\paragraph{State-dependent bound.}
Let $A,B$ be self-adjoint and $\phi$ a normalised vector in both domains, with the energy shifted so that $(A+B)\phi=0$. The path integral with $N$ slices replaces the evolution by $U^N$, where $U=e^{-i\tau A/\hbar}e^{-i\tau B/\hbar}$ and $\tau=t/N$. Telescoping bounds the error: $\xi=\|(U^N-1)\phi\|\le N\|(U-1)\phi\|$. With $R(x)=e^{-ix}-1+ix$ the linear terms cancel,
\begin{equation}
(U-1)\phi=e^{-i\tau A/\hbar}\,[R(\tau B/\hbar)-R(-\tau A/\hbar)]\phi .
\end{equation}
Put $g=|R|^2=4\sin^4(x/2)+(x-\sin x)^2$. Then
\begin{equation}
\xi\le b\equiv N(\rho_A+\rho_B),\qquad \rho_X^2=\langle\phi|g(\tau X/\hbar)|\phi\rangle .
\end{equation}
Since $g\le x^4/4$,
\begin{equation}\label{regular}
b\le\frac{t^2}{2N\hbar^2}\left(\|A^2\phi\|+\|B^2\phi\|\right).
\end{equation}
If both norms are finite, this is an asymptotic equality as $N\to\infty$.

\paragraph{Coulomb potential.}
Take a nonrelativistic electron bound to a fixed point charge $Ze$, with principal quantum number $n$. In units $a_0/Z$ and $Z^2E_h$ (Bohr radius $a_0$, Hartree energy $E_h$), $A=(p^2+n^{-2})/2$, $B=-1/r$, and $\tau/\hbar$ becomes $\eta=\sigma/N$ with $\sigma=Z^2E_ht/\hbar$. With the normalised radial densities $w(p)$ and $P(r)$,
\begin{equation}\label{rho}
\rho_A^2=\int_0^\infty w\,g\!\left(\eta\,\frac{p^2+n^{-2}}{2}\right)dp,\qquad
\rho_B^2=\int_0^\infty P\,g(\eta/r)\,dr .
\end{equation}
For s states $w\simeq32/(\pi n^3p^6)$ at large $p$ and $P\simeq4r^2/n^3$ at small $r$, so both norms in (\ref{regular}) diverge. Substituting $x=\eta p^2/2$ and $x=\eta/r$ gives, for $\eta\to0$,
\begin{align}
\rho_A^2&\simeq\frac{2\sqrt2\,\eta^{5/2}}{\pi n^3}\int_0^\infty\frac{g\,dx}{x^{7/2}}=\frac{16\,\eta^{5/2}}{5\sqrt\pi\,n^3},\\
\rho_B^2&\simeq\frac{4\eta^3}{n^3}\int_0^\infty\frac{g\,dx}{x^4}=\frac{4\pi\eta^3}{3n^3}.
\end{align}
The high-momentum tail dominates and slows the guaranteed convergence:
\begin{equation}\label{slow}
\xi\le b\simeq\frac{4}{\sqrt5\,\pi^{1/4}}\,\frac{\sigma^{5/4}}{n^{3/2}N^{1/4}} .
\end{equation}

\paragraph{Question.}
Start from 1s with $Z=1$, $t=0.025$ fs and $N=10^{6}$, so that $\sigma=1.03$. How does the bound $b$ respond to each change below?

\paragraph{Reasoning.}
\begin{enumerate}
\item[(a)] Double $Z$. The motion is four times faster, so $b$ rises by $2^{5/2}$. By (\ref{slow}), restoring it takes $2^{10}$ times as many slices.
\item[(b)] Double $Z$ and quarter $t$. Now $\sigma$ is unchanged, and so are $b$ and $\xi$.
\item[(c)] Multiply $N$ by 16. The slices resolve more of the tail, but $b$ falls by a factor 2, where a $1/N$ law would give 16.
\item[(d)] Replace 1s by 2s. The density at the nucleus and the tail drop eightfold, so $b$ is multiplied by $2^{-3/2}$.
\item[(e)] Replace 1s by 3d. Now $P\propto r^6e^{-2r/3}$ and $w\propto p^6/(1+9p^2)^8$, giving finite scaled norms $\|A^2\phi\|=0.0349$ and $\|B^2\phi\|=0.0234$. The $1/N$ law returns and $b$ falls; the predicted factor is (\ref{regular}) for 3d divided by (\ref{slow}) for 1s.
\end{enumerate}

\paragraph{Calculation.}
Quadrature of (\ref{rho}) with the full hydrogenic densities gives the starting value $b_0=0.0464$, against $0.0443$ from (\ref{slow}). After each change:
\begin{center}
\begin{tabular}{lccc}
Change & $b$ & $b/b_0$ predicted & $b/b_0$ calculated\\ \hline
(a) $2Z$ & $0.268$ & $5.66$ & $5.77$\\
(b) $2Z$, $t/4$ & $0.0464$ & $1$ & $1$\\
(c) $16N$ & $0.0227$ & $0.500$ & $0.488$\\
(d) 2s & $0.0164$ & $0.354$ & $0.354$\\
(e) 3d & $3.12 \times 10^{-8}$ & $7.04 \times 10^{-7}$ & $6.71 \times 10^{-7}$
\end{tabular}
\end{center}
The differences come from the potential term omitted in (\ref{slow}). For s states its relative weight is
\begin{equation}
\rho_B/\rho_A\simeq\left(5\pi^{3/2}/12\right)^{1/2}\eta^{1/4},
\end{equation}
initially $0.0486$. It grows in (a), lifting the ratio above the prediction, and shrinks in (c), lowering it. Being independent of $n$, it cancels in (d). In (e) it lowers the ratio by enlarging $b_0$.

The number of slices $N$ is varied in the figure at fixed $\sigma=1.03$, with lines showing (\ref{slow}) for 1s and 2s and (\ref{regular}) for 3d. The two s-state lines fall in parallel as $N^{-1/4}$, while the 3d bound falls as $1/N$, so the gap widens as slices are added. The points, from quadrature for the starting case and changes (c), (d) and (e), lie close to these lines.

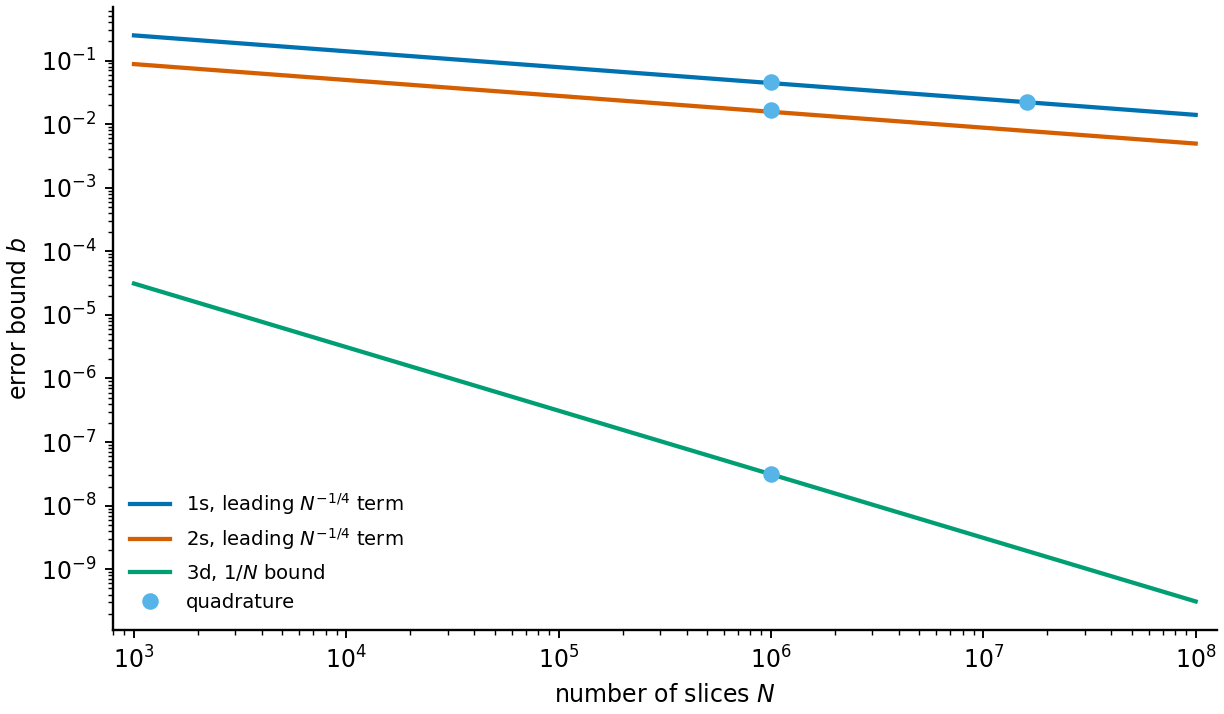

